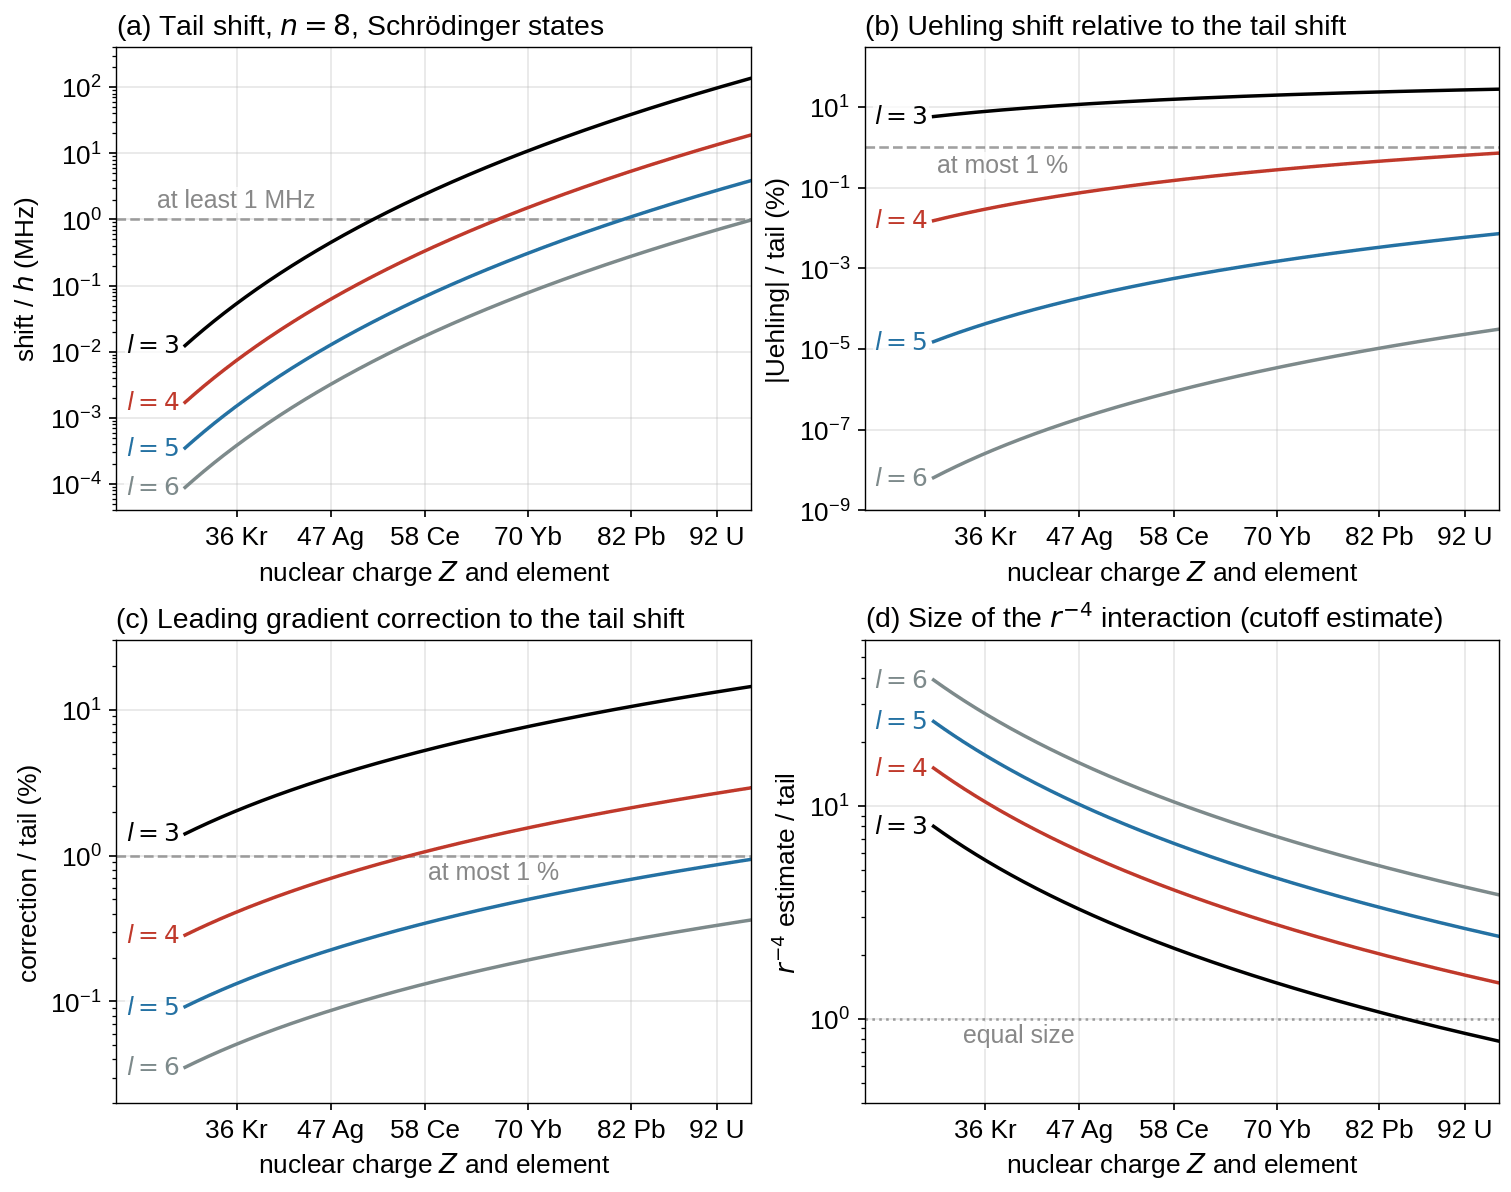

The strong electric field of a nucleus polarizes the vacuum. Far from the nucleus, the nonlinear part of this response gives a bound electron a small repulsive energy proportional to $Z^3/r^5$, called the tail. Suppose you want a one-electron ion in which the tail shifts an $n=8$ level by at least 1 MHz. Two other effects should each stay within 1 % of that shift: the short-range Uehling shift, linear in $Z$, and the leading correction for the field's non-uniformity. Which orbital quantum number $l$ and which nucleus do you choose?

Test each colour against the three dashed lines. Black fails in (b) for every nucleus drawn. For red, compare two crossings: (a) demands a nucleus to the right of one, (c) a nucleus to the left of the other, and the two ranges do not overlap. Grey only comes up to the 1 MHz line at the right edge of (a), which leaves no margin. One colour remains, and its crossing in (a) sets the lightest useful nucleus. Of the labelled elements, lead and uranium qualify.

Scaling decides between them. Orbits shrink as $1/Z$, so the tail shift grows as $Z^3\cdot Z^5=Z^8$, while the relative correction in (c) grows only as $Z^2$. Going from lead to uranium multiplies the shift by $(92/82)^8\approx2.5$ and the correction by $(92/82)^2\approx1.26$. Panel (c) shows that the correction can afford this increase. Choose uranium.

Panel (d) adds a condition. An $r^{-4}$ interaction, quadratic in the electron's own field, is estimated to exceed the tail for your choice. The estimate gives only its order of magnitude, not its sign, so this interaction must be calculated before a measured shift can reveal the tail. The final prediction also needs relativistic wave functions in place of the Schrödinger states used here.